# Appendix: Response of the square-gradient coefficient of a model liquid metal

## A.1 The coefficient from linear response

Consider a classical one-component fluid, uniform at number density $\rho$ and temperature $T$, with $\beta=1/k_BT$. Its direct correlation function $c(r)$ is taken to be isotropic with a finite fourth moment, and $\hat c(k)=\int c(r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r$. By the definition of $c$, the second functional derivative of the intrinsic Helmholtz free energy is $k_BT[\delta(\mathbf r-\mathbf r')/\rho-c(|\mathbf r-\mathbf r'|)]$. To order $\epsilon^2$, a density wave $\epsilon\cos(\mathbf k\cdot\mathbf r)$ therefore costs, per volume,

$$\frac{\Delta F}{V}=\frac{\epsilon^2}{4}\,k_BT\left[\frac1\rho-\hat c(k)\right].\tag{1}$$

For the square-gradient functional the same wave costs

$$F=\int\left[f_0(\rho)+f_2(\rho)|\nabla\rho|^2\right]d^3r,\qquad \frac{\Delta F}{V}=\frac{\epsilon^2}{4}\left(f_0''+2f_2k^2\right),\tag{2}$$

where primes denote density derivatives at fixed $T$. The angular average of the plane wave is $\sin(kr)/kr=1-k^2r^2/6+\dots$, so matching (1) and (2) through order $k^2$ gives

$$f_0''=k_BT\left[\frac1\rho-\hat c(0)\right],\qquad f_2=\frac{k_BT}{12}\int r^2c(r)\,d^3r,\tag{3}$$

that is, $\hat c(k)=\hat c(0)-2\beta f_2k^2+O(k^4)$. For $f_0''>0$, the Ornstein–Zernike relation $S(k)=1/[1-\rho\hat c(k)]$ gives the structure factor

$$S(k)=\frac{S_0}{1+\xi^2k^2+O(k^4)},\qquad S_0=\frac{k_BT}{\rho f_0''},\qquad \xi^2=\frac{2f_2}{f_0''}.\tag{4}$$

Writing $S(k)=S_0+S_2k^2+\dots$ turns this into

$$f_2=-\frac{k_BT\,S_2}{2\rho S_0^2}.\tag{5}$$

A structure factor that curves upward from $k=0$ thus means negative $f_2$ and negative $\xi^2$.

## A.2 The model

As a model of a simple liquid metal such as sodium, take hard spheres of diameter $\sigma$ with a Gaussian attraction of integrated strength $a$ and range $\ell$. The three parameters are independent of $T$ and $\rho$. The attraction enters in the random-phase approximation:

$$c(r)=c_h(r)+\frac{\beta a}{(4\pi\ell^2)^{3/2}}\,e^{-r^2/4\ell^2}.$$

The core term is the Percus–Yevick solution at packing fraction $\eta=\pi\rho\sigma^3/6$. With $x=r/\sigma$, it vanishes for $x>1$, and for $x<1$

$$c_h=-A+Bx-\tfrac12\eta Ax^3,\qquad A=\frac{(1+2\eta)^2}{(1-\eta)^4},\qquad B=\frac{6\eta(1+\eta/2)^2}{(1-\eta)^4}.$$

Term-by-term integration gives $1-\rho\hat c_h(0)=A$ and

$$\int r^2c_h\,d^3r=-4\pi\sigma^5\left(\frac A5-\frac B6+\frac{\eta A}{16}\right)=-\frac{\pi\sigma^5P}{20(1-\eta)^4},$$

where $P=16-11\eta+4\eta^2$. The Gaussian term has integral $\beta a$ and second moment $6\beta a\ell^2$. Equation (3) then splits $f_2$ into two opposing parts:

$$f_2=f_a-f_h,\qquad f_a=\frac{a\ell^2}{2},\qquad f_h=\frac{\pi k_BT\sigma^5P}{240(1-\eta)^4}.\tag{6}$$

It also gives $f_0''=(k_BTA/\rho)(1-q)$, where $q=\beta\rho a/A$ is the ratio of attraction to core stiffness. The condition $f_0''>0$ becomes $q<1$, and (4) becomes

$$S_0=\frac{1}{A(1-q)},\qquad \xi^2=\frac{q\ell^2-\ell_h^2}{1-q},\qquad \ell_h^2=\frac{\sigma^2\eta P}{20(1+2\eta)^2}.\tag{7}$$

The reference state has the assumed values $T$ = 370 K, $\rho$ = 0.024 Å⁻³, $\sigma$ = 3.3 Å, $a$ = 20 eV Å³ and $\ell$ = 1.2 Å. All numbers below are results for this model.

Here $\eta$ = 0.452, $q$ = 0.376 and $\ell_h$ = 0.897 Å. The core part $f_h$ = 21.4 eV Å⁵ exceeds the attractive part $f_a$ = 14.4 eV Å⁵, leaving $f_2$ = −7.00 eV Å⁵. The structure factor starts at $S_0$ = 0.0400 and curves upward, with $S_2$ = 0.0169 Å² and $\xi^2$ = −0.421 Å².

With this negative $f_2$, the cost in (2) vanishes at $k_0=1/|\xi|$ = 1.54 Å⁻¹ and is negative beyond. The full $\hat c(k)$ gives the positive value $1/S(k_0)$ = 3.25, so the zero is a product of the truncation at order $k^2$.

## A.3 The question

Each of $T$, $\rho$, $\sigma$, $a$ and $\ell$ is raised in turn by 2%, with the other four held fixed. In which direction, and by how much, do $f_2$, $S_0$ and $\xi^2$ move? What does a change of ionic mass do?

## A.4 Signs by reasoning

Two logarithmic slopes describe how the cores stiffen with packing:

$$m=\frac{d\ln A}{d\ln\eta}=\frac{4\eta(2+\eta)}{(1+2\eta)(1-\eta)},\qquad n=\frac{d\ln[P/(1-\eta)^4]}{d\ln\eta}=\frac{\eta(53-25\eta+8\eta^2)}{P(1-\eta)}.$$

Both are positive for $0<\eta<1$. In the reference state $m$ = 4.24 and $n$ = 3.01. Differentiating (7) gives

$$\delta\xi^2=C_q\,\delta\ln q-C_h\,\delta\ln\ell_h^2+C_\ell\,\delta\ln\ell,\tag{8}$$

$$C_q=\frac{q(\ell^2-\ell_h^2)}{(1-q)^2},\qquad C_h=\frac{\ell_h^2}{1-q},\qquad C_\ell=\frac{2q\ell^2}{1-q}.$$

Since $\ell>\ell_h$ in the reference state, all three coefficients are positive.

**Heating.** The core part $f_h$ is proportional to $T$, while $f_a$ is unchanged, so $f_2$ falls. The ratio $q$ falls as $1/T$ at fixed $A$ and $\ell_h$. Hence $S_0$ and $\xi^2$ fall too.

**Compression.** A larger $\eta$ raises $f_h$ and leaves $f_a$ unchanged, so $f_2$ falls. Because $m>1$, $A$ grows faster than $\rho$, which lowers both $q$ and $S_0$. Because $m>n+1$, the length $\ell_h$ shrinks as well. The first two terms of (8) then compete, and their sizes decide the sign of $\delta\xi^2$.

**Larger cores.** The diameter raises $f_h$ through both $\sigma^5$ and $\eta\propto\sigma^3$, so $f_2$ falls. The stiffness $A$ rises, which lowers $q$ and $S_0$. The logarithmic slope of $\ell_h^2$ is $5+3n-3m$, which is positive here. Both terms of (8) therefore lower $\xi^2$.

**Stronger attraction.** Both $f_a$ and $q$ are proportional to $a$, so $f_2$, $S_0$ and $\xi^2$ rise. For a range $\ell<\ell_h$, the coefficient $C_q$ would be negative, and $\xi^2$ would fall although $f_2$ rises.

**Longer range.** At fixed $a$, the range changes the second moment of $c$ and leaves its integral unchanged. Thus $f_2$ and $\xi^2$ rise at constant $S_0$.

**Heavier ions.** The mass enters the classical free energy through the thermal wavelength $\Lambda$, in the term $k_BT\rho\ln\Lambda^3$ of $f_0$. This term is linear in $\rho$, and $c$ contains no mass. At fixed interactions, $f_2$, $S_0$ and $\xi^2$ are therefore unchanged.

## A.5 Sizes by calculation

Equations (6)–(8) give the derivatives with respect to each parameter $X$:

| $X$ | $\partial f_2/\partial\ln X$ | $\partial\ln S_0/\partial\ln X$ | $\partial\xi^2/\partial\ln X$ |
|---|---|---|---|
| $T$ | $-f_h$ | $-q/(1-q)$ | $-C_q$ |
| $\rho$ | $-nf_h$ | $-(m-q)/(1-q)$ | $-(m-1)C_q+(m-n-1)C_h$ |
| $\sigma$ | $-(5+3n)f_h$ | $-3m/(1-q)$ | $-3mC_q-(5+3n-3m)C_h$ |
| $a$ | $f_a$ | $q/(1-q)$ | $C_q$ |
| $\ell$ | $2f_a$ | $0$ | $C_\ell$ |

For compression, the two competing terms are −1.99 Å² and 0.297 Å². The negative one is larger in magnitude, so $\xi^2$ falls.

The next table lists the changes for a rise of 2%. Each entry gives the first-order prediction, followed in parentheses by the difference found from (6) and (7) at the new state.

| Raised | $\delta f_2$ (eV Å⁵) | $\delta S_0/S_0$ (%) | $\delta\xi^2$ (Å²) |
|---|---|---|---|
| $T$ | -0.43 (-0.43) | -1.20 (-1.17) | -0.0123 (-0.0119) |
| $\rho$ | -1.29 (-1.34) | -12.4 (-11.6) | -0.0338 (-0.0316) |
| $\sigma$ | -6.01 (-7.16) | -40.8 (-32.6) | -0.190 (-0.153) |
| $a$ | 0.29 (0.29) | 1.20 (1.22) | 0.0123 (0.0124) |
| $\ell$ | 0.58 (0.58) | 0 (0) | 0.0347 (0.0350) |

The finite changes have the predicted signs. The core diameter has the largest effect in each column. To first order it moves $f_2$ by $5+3n$ = 14.0 times as much as the same fractional heating.

## A.6 Reversing the curvature

By (5) and (6), the curvature of $S(k)$ at $k=0$ changes sign where $f_a=f_h$. With the fluid constrained to stay uniform at density $\rho$, Eq. (6) gives $f_a=f_h$ after each of the following single changes:

- lengthening the range to $\ell_h/\sqrt q$ = 1.46 Å;
- strengthening the attraction to $2f_h/\ell^2$ = 29.7 eV Å³;
- cooling at fixed density to $Tf_a/f_h$ = 249 K.

The first change leaves $q$ unchanged. The other two raise it to $\ell_h^2/\ell^2$ = 0.559, which is below unity, so $f_0''$ is still positive at the reversal. Beyond it, as long as $q<1$, both $f_2$ and $f_0''$ are positive, so by (4) $S(k)$ curves downward and the Ornstein–Zernike length $\xi$ is real. An assumed range of 2 Å, for example, gives $f_2$ = 18.6 eV Å⁵ and $\xi$ = 1.06 Å with the same $S_0$ as the reference state. Two liquids with equal $\rho$, $T$ and $S_0$ can therefore have square-gradient coefficients of opposite sign.

The wave number $k$ is varied in the plot of $1/S(k)=1-\rho\hat c(k)$, which is proportional to the cost (1) of a density wave, for the ranges $\ell$ = 1.2 Å, 1.46 Å and 2 Å, with $T$, $\rho$, $\sigma$ and $a$ at their reference values. All three curves start at $1/S_0$ = 25.0, but the first bends downward ($f_2<0$), the second starts flat ($f_2=0$) and the third initially rises ($f_2>0$). For the reference range, the square-gradient form $(1+\xi^2k^2)/S_0$ follows the full result at small $k$ and then crosses zero at $k_0$ = 1.54 Å⁻¹, where the full cost is still positive.

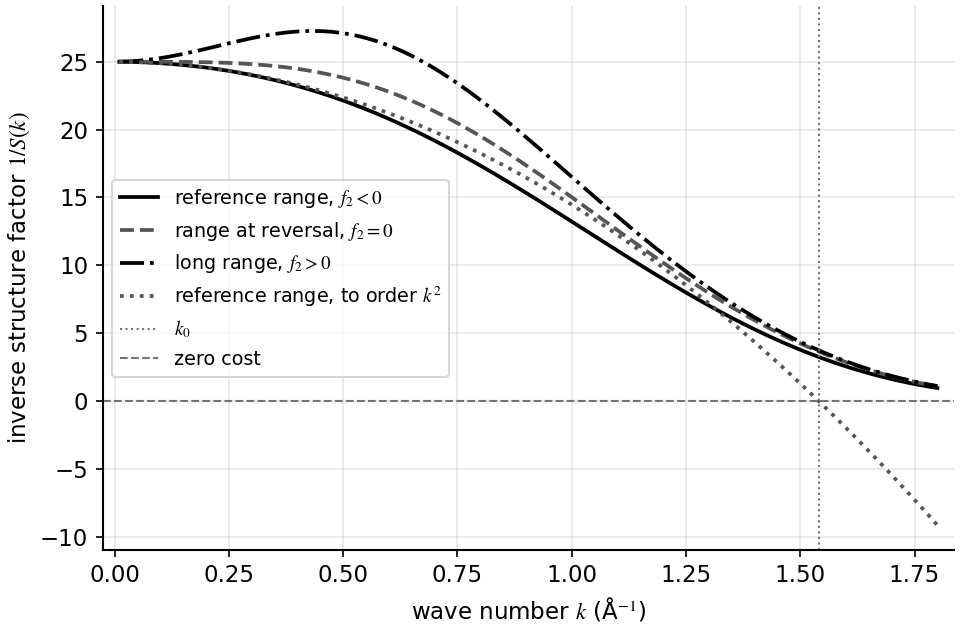

